**Student:** An electron moves between two coupled quantum dots, and a noisy gate network pushes on it. You hand me three numbers and ask for a reorganization energy and a relaxation time. What do the numbers mean?

**Lecturer:** Start with the model. The dots are labelled by $s=\pm1$. The network is a set of oscillators with coupling $s\sum_j g_j(b_j+b_j^\dagger)$, initially thermal and uncorrelated with the electron. I define

$$J(\omega)=\frac{\pi}{\hbar^2}\sum_j g_j^2\,\delta(\omega-\omega_j).$$

Tracing out the oscillators couples the path to its own past through

$$\alpha(t)=\frac1\pi\int_0^\infty J(\omega)\left[\coth\frac{\hbar\omega}{2k_BT}\cos\omega t-i\sin\omega t\right]d\omega .$$

Hold the forward path $s^+$ and the backward path $s^-$ constant in cells of width $\Delta t$. The influence functional is then

$$\exp\Big[-\sum_{k\ge k'}(s_k^+-s_k^-)(\eta_{kk'}s_{k'}^+-\eta_{kk'}^*s_{k'}^-)\Big].$$

Each $\eta_{kk'}$ is the integral of $\alpha$ over a pair of cells. For lag $n=k-k'\ge1$,

$$\eta_n=\frac4\pi\int_0^\infty\frac{J}{\omega^2}\sin^2\frac{\omega\Delta t}{2}\left[\coth\frac{\hbar\omega}{2k_BT}\cos n\omega\Delta t-i\sin n\omega\Delta t\right]d\omega .$$

Within one cell the times are ordered, which gives

$$\eta_{kk}=\frac1\pi\int_0^\infty\frac{J}{\omega^2}\left[\coth\frac{\hbar\omega}{2k_BT}(1-\cos\omega\Delta t)-i(\omega\Delta t-\sin\omega\Delta t)\right]d\omega .$$

Your numbers are $u_n=-\mathrm{Im}\,\eta_n$ for $\Delta t=$ 10 ps. They are made for this exercise and rounded as the output of a linear-response simulation of the network would be.

| lag $n$ | $u_n$ |
|---|---|
| 1 | 0.0589 |
| 2 | 0.0358 |
| 3 | 0.0215 |

Each has an independent standard error $\sigma=$ 0.0004.

**Student:** You forgot the temperature.

**Lecturer:** The hyperbolic cotangent multiplies the cosine, not the sine. The $u_n$ therefore don't depend on temperature.

**Student:** Then why not use the imaginary part at lag zero as well?

**Lecturer:** In the exponent it multiplies $(s_k^+)^2-(s_k^-)^2$, which vanishes for $s=\pm1$. It has no effect on this electron.

**Student:** Three numbers still can't fix a whole function $J(\omega)$.

**Lecturer:** Agreed, so we need a premise: a Debye bath,

$$J(\omega)=\frac{E_r}{2\hbar}\,\frac{\omega\Gamma}{\omega^2+\Gamma^2}.$$

Here $1/\Gamma$ is the relaxation time. The prefactor follows from the reorganization energy. Switching $s$ from $-1$ to $+1$ leaves oscillator $j$ an energy $4g_j^2/(\hbar\omega_j)$ above its new minimum, so $E_r=(4\hbar/\pi)\int_0^\infty J\,d\omega/\omega$.

**Student:** And how do I get from there to something I can invert?

**Lecturer:** For $t>0$, $\int_0^\infty\omega\sin\omega t/(\omega^2+\Gamma^2)\,d\omega=(\pi/2)e^{-\Gamma t}$. Hence $\mathrm{Im}\,\alpha=-(E_r\Gamma/4\hbar)e^{-\Gamma t}$. Integrate over two cells at lag $n$ and write $x=\Gamma\Delta t$:

$$u_n=\frac{E_r}{\hbar\Gamma}\sinh^2\!\frac x2\;e^{-nx}=\frac{E_r}{4\hbar\Gamma}(1-e^{-x})^2e^{-(n-1)x}.$$

The ratio of two lags gives $x$, and the size of one then gives $E_r$:

$$x=\frac12\ln\frac{u_1}{u_3},\qquad E_r=\frac{4\hbar x\,u_1}{\Delta t\,(1-e^{-x})^2}.$$

**Student:** I get $x=$ 0.504, so $1/\Gamma=$ 19.8 ps, and $E_r=$ 0.0499 meV. But why lag 3? Lag 2 has the larger signal.

**Lecturer:** It also has the shorter lever arm. Using lags 1 and $m$, $x=\ln(u_1/u_m)/(m-1)$, and to first order in the errors

$$\sigma_x=\frac{\sigma}{u_1}\,\frac{\sqrt{1+e^{2(m-1)x}}}{m-1}.$$

At our $x$ the second fraction is 1.93 for $m=2$, 1.46 for $m=3$ and 1.55 for $m=4$. Lag 3 beats both neighbours.

**Student:** Then lag 2 is wasted.

**Lecturer:** It tests the premise. The Debye form demands $u_2=\sqrt{u_1u_3}$, whatever the parameters. The right side is 0.0356, so the residual is 0.0002. Its standard error is

$$\sqrt{\sigma^2+\frac{u_1u_3}{4}\left(\frac{\sigma^2}{u_1^2}+\frac{\sigma^2}{u_3^2}\right)},$$

or 0.0005. The residual is smaller than that.

**Student:** So the bath is proven to be Debye.

**Lecturer:** No. Three lags are compatible with it. Another $J$ giving the same three integrals would pass too.

**Student:** Fine. For the error of $E_r$, I'd add the relative errors of $x$ and $u_1$ in quadrature.

**Lecturer:** That would be wrong, because $x$ contains $u_1$. Go back to the independent data. Let $\epsilon_i=\delta u_i/u_i$, so $\delta x=(\epsilon_1-\epsilon_3)/2$. Differentiating the logarithm of $E_r$ gives

$$\frac{\delta E_r}{E_r}=\epsilon_1+c\,\delta x=\left(1+\frac c2\right)\epsilon_1-\frac c2\,\epsilon_3,\qquad c=\frac1x-\frac{2}{e^x-1}.$$

**Student:** With $c=$ −1.07, the weights are 0.466 and 0.534. They add up to one.

**Lecturer:** They must: scaling all the data by a common factor leaves $x$ alone and scales $E_r$ by that factor. Now add the two independent terms in quadrature:

- $1/\Gamma=$ 19.8 ± 0.4 ps
- $E_r=$ 0.0499 ± 0.0005 meV

The relative error of $E_r$ is 1.0 percent, against 2.0 percent for $\Gamma$.

**Student:** Since $\mathrm{Im}\,\alpha$ dies exponentially, a path-integral run with these parameters needs a short memory.

**Lecturer:** You're forgetting the real part. Assume the network is at $T=0$, where the cotangent is 1. Integrating by parts twice, with $J(0)=0$, gives at long times

$$\mathrm{Re}\,\alpha(t)\to-\frac{J'(0)}{\pi t^2},\qquad \mathrm{Re}\,\eta_n\to-\frac{S}{\pi n^2},\qquad S=J'(0)=\frac{E_r}{2\hbar\Gamma}=\frac{2u_1}{(1-e^{-x})^2}.$$

The tail is algebraic because $J$ starts linearly in $\omega$. Here $S=$ 0.752.

**Student:** That's a limit. I'll cut at a finite lag, where $|\eta_n|$ passes 0.001.

**Lecturer:** Then use the full integral. With $v=\omega\Delta t$,

$$\mathrm{Re}\,\eta_n=\frac{4Sx^2}{\pi}\int_0^\infty\frac{\sin^2(v/2)\cos nv}{v\,(v^2+x^2)}\,dv .$$

Together with $u_n$ this gives $|\eta_{16}|=$ 0.00106 and $|\eta_{17}|=$ 9.26 × 10⁻⁴. Your threshold lies between them, so keep $K=16$ lags.

The plot below shows $|\eta_n|$ at $T=0$ with its imaginary part and its algebraic tail, for $\Delta t=$ 10 ps, $x=$ 0.504 and $S=$ 0.752, with $n$ drawn as continuous. At short lags $|\eta_n|$ stays close to $u_n$, but then it goes over to the slow tail. The imaginary part alone would pass your threshold already near lag 9.1.

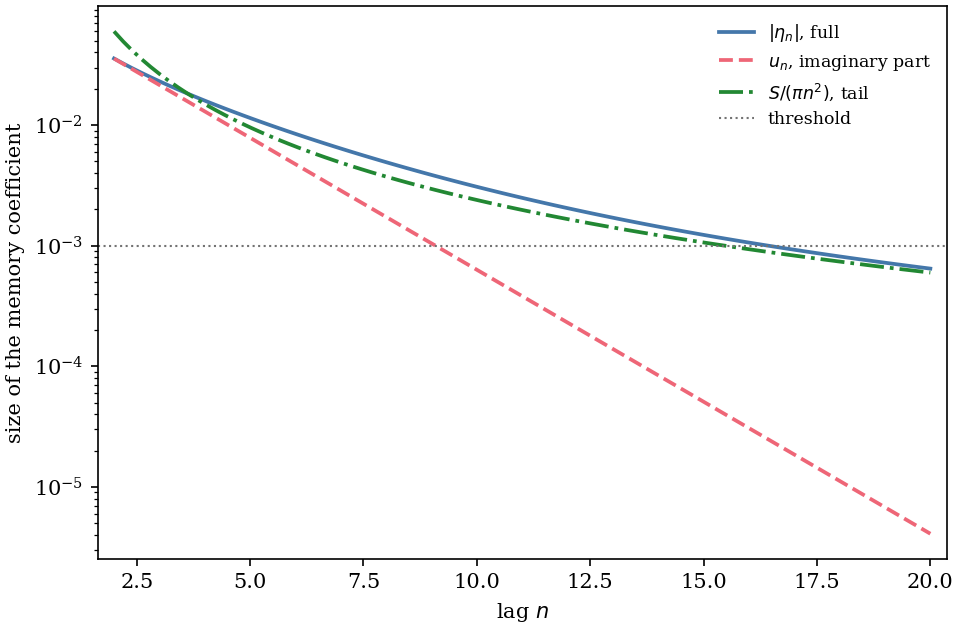

**Student:** Sixteen sounds harmless.

**Lecturer:** Count the storage. The next pair $(s^+,s^-)$ couples to the $K$ preceding pairs. For $d$ states each pair takes $d^2$ values, so the tensor has $d^{2K}$ elements. With $d=2$ that is 4.29 × 10⁹, and each further lag multiplies it by 4.

**Student:** Then an error in my data could cost me a factor of 4.

**Lecturer:** Estimate it. From the formula for $S$,

$$\frac{\delta S}{S}=(1-h)\,\epsilon_1+h\,\epsilon_3,\qquad h=\frac{1}{e^x-1},$$

which gives a relative standard error of 2.9 percent. In the $n^{-2}$ law the lag at a fixed threshold scales as $\sqrt S$, so its relative error is half of that.

**Student:** At lag 16 that makes 0.23 of a lag. It's less than one step, but a cut near the threshold could still move by one.

**Lecturer:** Yes. The inferred parameters are $E_r$ and $\Gamma$ with their errors, and under the premises of a Debye bath at $T=0$ and your threshold, they lead to $K=16$.